Two electron levels sit at $\mu\pm\Delta/2$, symmetrically about the chemical potential $\mu$. A weak static perturbation couples them. For independent electrons in thermal equilibrium, the coupling is multiplied by $F$, the difference in the levels' Fermi occupations divided by their difference in energy, to give the first-order change in the density matrix. The curves show its magnitude, calculated from the exact two-level formula.

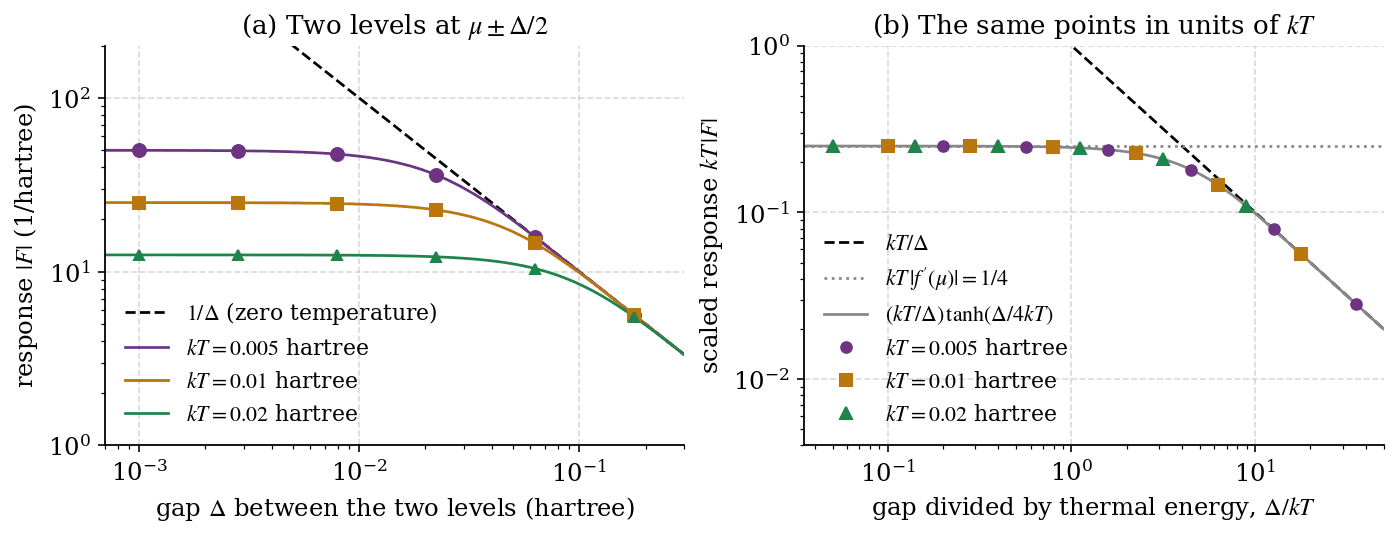

**1. In panel (a), what keeps the response finite as the gap closes?**

The orbitals mix ever more strongly, as $1/\Delta$, but mixing equally occupied states changes nothing. At $\Delta=10^{-3}$ hartree, the zero-temperature law gives 1000 per hartree. Divide the height of the purple plateau by this number: the result, about 0.05, is the occupation difference. It shrinks in proportion to $\Delta$ and cancels the divergence.

**2. Why does the coldest system have the highest plateau?**

Cooling steepens the Fermi function at $\mu$, so the same small gap spans a larger occupation difference. Multiply each plateau height in (a) by its $kT$: all three products land on the dotted line in (b). The plateau is the slope of the Fermi function, $1/(4kT)$.

**3. How small must a gap be for temperature to take over at 300 K?**

In (b), find where the dashed and dotted lines cross. Multiply that abscissa by $kT\approx0.026$ eV and you get about 0.1 eV. The change is gradual: at the crossing, the solid curve lies about a quarter below both lines, because the occupation difference is $\tanh 1\approx0.76$.

**4. Does the response stay finite on cooling to absolute zero?**

Compare the leftmost and rightmost markers in (a). On the right the colours nearly coincide: the gap already limits the response, and further cooling hardly matters. On the left they are spread apart, and cooling raises them until $kT$ falls well below the gap, where $1/\Delta$ stops the rise. Only an exact degeneracy at $\mu$ has no such ceiling. Its linear response grows as $1/T$, while the perturbation must stay small compared with $kT$ for linearity to hold.